# Pilling–Bedworth ratio for fluorinated metals and oxides

## 1. Question and conventions

A wall solid S reacts with a fluorine-bearing gas and becomes a solid fluoride. Wanted:

- the layer thickness $h$ per depth $d$ of solid consumed;
- both lengths from the areal mass gain $\Delta m$.

Conventions:

- $d>0$ is the recession of the boundary between solid and fluoride, measured from the original surface.
- $u$ is the displacement of the outer surface towards the gas, so $h=d+u$.
- $\Delta m$ is the final minus the initial mass, per original surface area.
- $M_S,\rho_S$ and $M_f,\rho_f$ are molar masses and densities of solid and fluoride, per mole of formula units. Molar volumes are $V=M/\rho$.
- $n$ is the number of fluoride formula units made from one formula unit of solid.

Premises:

1. The wall is flat and reacts uniformly.
2. The layer keeps the lateral dimensions of the solid it replaces.
3. All metal atoms of the consumed solid stay in the layer, and no metal arrives from elsewhere.
4. The layer is pore-free, fully converted and has molar volume $V_f$.
5. The unreacted solid keeps its composition and density. Oxygen released from an oxide leaves with the gas.

Premises 1, 3 and 4 are relaxed separately below.

## 2. Stoichiometry

For a metal M and a fluoride MF$_z$,

$$\mathrm{M}+\tfrac z2\,\mathrm{F_2}\rightarrow \mathrm{MF}_z,\qquad n=1 .$$

For an oxide,

$$\mathrm{M}_a\mathrm{O}_b+\tfrac{az}{2}\,\mathrm{F_2}\rightarrow a\,\mathrm{MF}_z+\tfrac b2\,\mathrm{O_2},\qquad n=a .$$

Both equations balance M, F and O. Another fluorine source changes the gaseous products, but not $n$, as long as the initial and final solids are the same.

Examples:

- Fe → FeF$_2$ and Fe → FeF$_3$ have $n=1$.
- Y$_2$O$_3$ → 2 YF$_3$ and Al$_2$O$_3$ → 2 AlF$_3$ have $n=2$.

The factor $n$ keeps the metal count equal on both sides.

## 3. Thickness ratio

Take a wall area $A$. The consumed volume $Ad$ contains $Ad/V_S$ moles of solid units. By premise 3 these become $nAd/V_S$ moles of fluoride units. By premise 4 their volume is

$$\mathcal V_f=\frac{nV_f}{V_S}\,Ad .$$

Define the volume ratio

$$\boxed{R=\frac{nV_f}{V_S}=\frac{nM_f\,\rho_S}{M_S\,\rho_f}}$$

By premise 2 the fluoride occupies the same area, $\mathcal V_f=Ah$. Hence

$$\boxed{h=Rd,\qquad u=h-d=(R-1)d}$$

For $R>1$ the outer surface moves towards the gas. For $R<1$ it recedes, although a layer has formed.

**Role of lateral confinement.** Let both lateral lengths be multiplied by $\lambda$ and the normal length by $\lambda_n$. The volume condition is $\lambda^2\lambda_n=R$, so

$$\lambda_n=\frac{R}{\lambda^2}.$$

Premise 2 sets $\lambda=1$ and gives $\lambda_n=R$. Free isotropic expansion would set $\lambda=\lambda_n=R^{1/3}$. Thus $R$ is a volume ratio in both cases, and a thickness ratio under lateral confinement.

**Successive reactions.** Let S first become X, with $n_1$ units of X per unit of S, and let X then become the fluoride, with $n_2$ units per unit of X. Then

$$R_{S\to X}R_{X\to f}=\frac{n_1V_X}{V_S}\,\frac{n_2V_f}{V_X}=\frac{n_1n_2V_f}{V_S}=R_{S\to f}.$$

The intermediate volume cancels. Under the premises, the final thickness per depth of original solid is independent of the intermediate.

## 4. From mass gain to lengths

The layer adds mass $\rho_f h$ per area, and the consumed solid removes $\rho_S d$:

$$\Delta m=\rho_f h-\rho_S d=(\rho_f R-\rho_S)d .$$

Insert $\rho_fR=nM_f/V_S$ and $\rho_S=M_S/V_S$:

$$\Delta m=\frac{\Delta M}{V_S}\,d,\qquad \Delta M=nM_f-M_S .$$

For $\Delta M\neq0$,

$$\boxed{d=\frac{V_S}{\Delta M}\,\Delta m,\qquad h=\frac{nV_f}{\Delta M}\,\Delta m}$$

The two lengths have ratio $R$. The ratio alone does not convert a mass into a length: the molar mass change $\Delta M$ and one molar volume are needed too. At fixed $\Delta m$, the recession depends on $\rho_S$ but not on $\rho_f$, and the thickness depends on $\rho_f$ but not on $\rho_S$.

The mass change per unit of solid follows from section 2.

- Metal: $\Delta M=zM_{\mathrm F}$.
- Oxide: $\Delta M=azM_{\mathrm F}-bM_{\mathrm O}$.

If the metal keeps its oxidation number, charge balance gives $az=2b$. Then

$$\Delta M=b\,(2M_{\mathrm F}-M_{\mathrm O}) .$$

Two fluorines replace one oxygen. With atomic masses 18.998 amu for F and 15.999 amu for O, the bracket is positive, so this exchange increases the mass.

## 5. Pores and lost metal

Relax premises 3 and 4. Let a fraction $\phi$ of the consumed metal atoms remain in the layer, all as fluoride. Let $p(y)$ be the local pore fraction at height $y$ in the layer, with the pores empty, and let

$$\bar p=\frac1h\int_0^h p(y)\,dy<1 .$$

The solid fluoride volume per area is $\int_0^h(1-p)\,dy=(1-\bar p)h$. The retained metal supplies the volume $\phi Rd$ per area. Equating them,

$$h=\frac{\phi R}{1-\bar p}\,d .$$

The mass balance becomes

$$\Delta m=\frac{\phi nM_f-M_S}{V_S}\,d .$$

Pores change the thickness but not the relation between mass gain and recession. Metal loss changes both.

Suppose $\Delta M>0$ and the recession is inferred from the lossless formula. The inferred value $d_{\rm app}=V_S\Delta m/\Delta M$ obeys

$$\frac{d_{\rm app}}{d}=\frac{\phi nM_f-M_S}{nM_f-M_S}
=1-(1-\phi)\frac{nM_f}{\Delta M}.$$

Since $nM_f>\Delta M$, the fractional underestimate exceeds the lost fraction $1-\phi$. At $\phi=M_S/(nM_f)$ the mass change vanishes while $d$ remains nonzero. A zero mass change therefore does not prove zero recession.

## 6. Inner wall of a gas line

Relax the flat-wall premise. Let the original bore radius be $r_0$. The reaction is concentric, the axial length is fixed, and the unreacted metal does not move. The boundary between metal and fluoride lies at $r_0+d$, and the new bore radius is $r_i$.

Volume conservation per axial length, with the expansion factor $R$, reads

$$\pi\left[(r_0+d)^2-r_i^2\right]=R\,\pi\left[(r_0+d)^2-r_0^2\right].$$

Solve for the new radius:

$$r_i^2=r_0^2-(R-1)(2r_0d+d^2).$$

The bore remains open while the right side is positive. The thickness is $h=r_0+d-r_i$. For small $d/r_0$, expand the square root to second order in $d$:

$$r_i=r_0-(R-1)d-\frac{R(R-1)}{2r_0}d^2+\dots$$

Therefore

$$h=Rd\left[1+\frac{(R-1)d}{2r_0}+\dots\right].$$

The consumed volume per original bore area is

$$\frac{\pi[(r_0+d)^2-r_0^2]}{2\pi r_0}=d\left(1+\frac{d}{2r_0}\right),$$

and this replaces $d$ in the mass balance. The flat-wall formulas are the leading terms in $d/r_0$.

## 7. A layer containing FeF$_2$ and FeF$_3$

Return to the flat, dense, lossless layer. Let subscripts 2 and 3 denote FeF$_2$ and FeF$_3$. If the whole mass gain belonged to one phase, section 4 would give

$$d_z=\frac{V_{\rm Fe}}{zM_{\rm F}}\Delta m,\qquad h_z=R_zd_z=\frac{V_z}{zM_{\rm F}}\Delta m,\qquad z=2,3 .$$

Now let the layer be a stack of uniform sublayers, with a fraction $x$ of the mass gain in FeF$_2$ and $1-x$ in FeF$_3$. Each length is proportional to its share of the mass gain, and lengths add:

$$h=xh_2+(1-x)h_3,\qquad d=xd_2+(1-x)d_3 .$$

If $h_2\ne h_3$, a measured thickness fixes the share:

$$\boxed{x=\frac{h-h_3}{h_2-h_3},\qquad d=d_3+x(d_2-d_3)}$$

The condition $0\le x\le1$ requires $h$ to lie between $h_2$ and $h_3$. A reading outside that interval contradicts at least one premise or input.

The larger volume ratio need not give the thicker layer at equal mass gain. From $h_z\propto V_z/z$,

$$h_2>h_3\quad\Longleftrightarrow\quad \frac{V_2}{2}>\frac{V_3}{3},$$

whereas $R_3>R_2$ means $V_3>V_2$. Both inequalities can hold together, because FeF$_3$ takes up more fluorine per iron atom.

## 8. Numerical illustration: an iron gas line

The steel wall is modelled as pure iron. The densities are assumed model parameters: 7.9 g/cm³ for the metal, 4.1 g/cm³ for FeF$_2$ and 3.9 g/cm³ for FeF$_3$. The atomic mass of iron is 55.845 amu, and that of fluorine is given in section 4.

The exercise gives a bore radius of 2 mm, a mass gain of 0.4 g/m² and a layer thickness of 220 nm.

**Molar volumes.** The metal has $V_{\rm Fe}=$ 7.07 cm³/mol. With $n=1$, the pure-phase results are:

| Quantity | FeF$_2$ | FeF$_3$ |
|---|---:|---:|
| $V_z$ (cm³/mol) | 22.9 | 28.9 |
| $R_z=V_z/V_{\rm Fe}$ | 3.24 | 4.09 |
| recession $d_z$ (nm) | 74.4 | 49.6 |
| thickness $h_z$ (nm) | 241 | 203 |

In this model FeF$_3$ has the larger volume ratio, but FeF$_2$ gives the thicker layer at the same mass gain.

**Curvature check.** Combining the larger ratio $R_3$ with the larger recession $d_2$ gives $R_3d_2/(2r_0)=$ 7.6 × 10⁻⁵. For both pure layers this bounds the leading relative curvature corrections of section 6 to the thickness $h$, the surface displacement $r_0-r_i$ and the consumed volume. It is below one thousandth, so the flat-wall formulas are used.

**Phase share.** The given thickness lies between $h_3$ and $h_2$. Hence

$$x=\frac{h-h_3}{h_2-h_3}=0.447 .$$

This is the fraction of the mass gain held in FeF$_2$. The FeF$_2$ and FeF$_3$ sublayers are 108 nm and 112 nm thick.

**Recession and bore.** The total metal recession is

$$d=d_3+x(d_2-d_3)=60.7\ \text{nm}.$$

The outer surface moves into the bore by $u=h-d=$ 159 nm. The effective thickness ratio of the two-phase layer is $h/d=$ 3.62, between $R_2$ and $R_3$.

How do the inferred metal recession and the make-up of the layer depend on the measured thickness? The plot shows $d$ and the two sublayer thicknesses against $h$, almost from $h_3$ to $h_2$, for the fixed mass gain of 0.4 g/m² and the densities assumed above. As $h$ increases, FeF$_2$ takes the place of FeF$_3$ and the recession rises from near $d_3$ to near $d_2$; at the given thickness the two sublayers are almost equally thick.

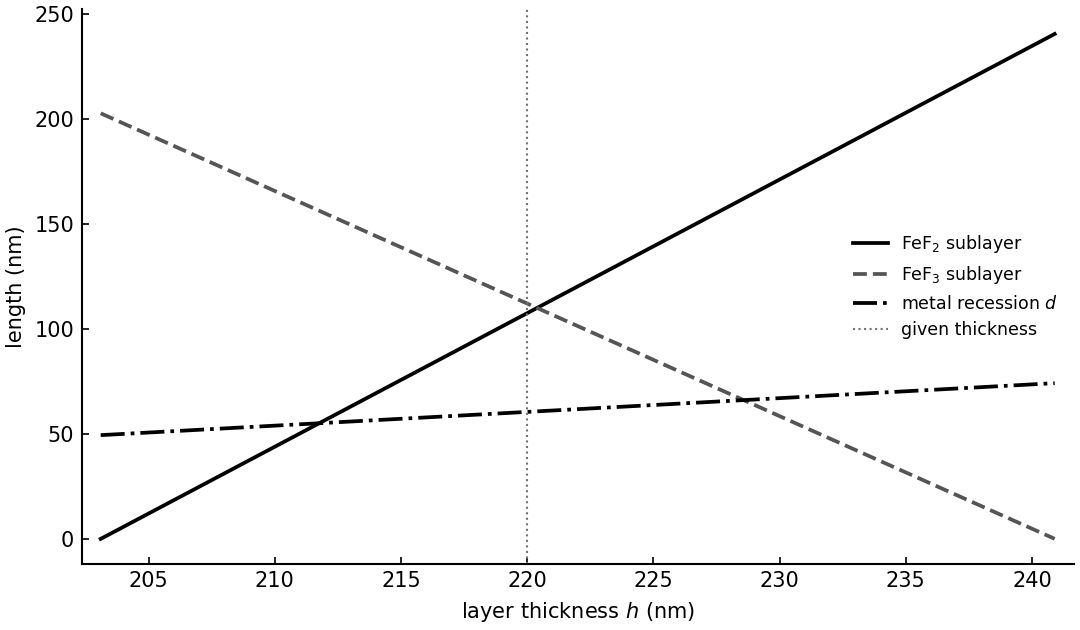

For this model line, the mass gain and thickness together thus give a metal loss of 60.7 nm beneath a fluoride layer of 220 nm.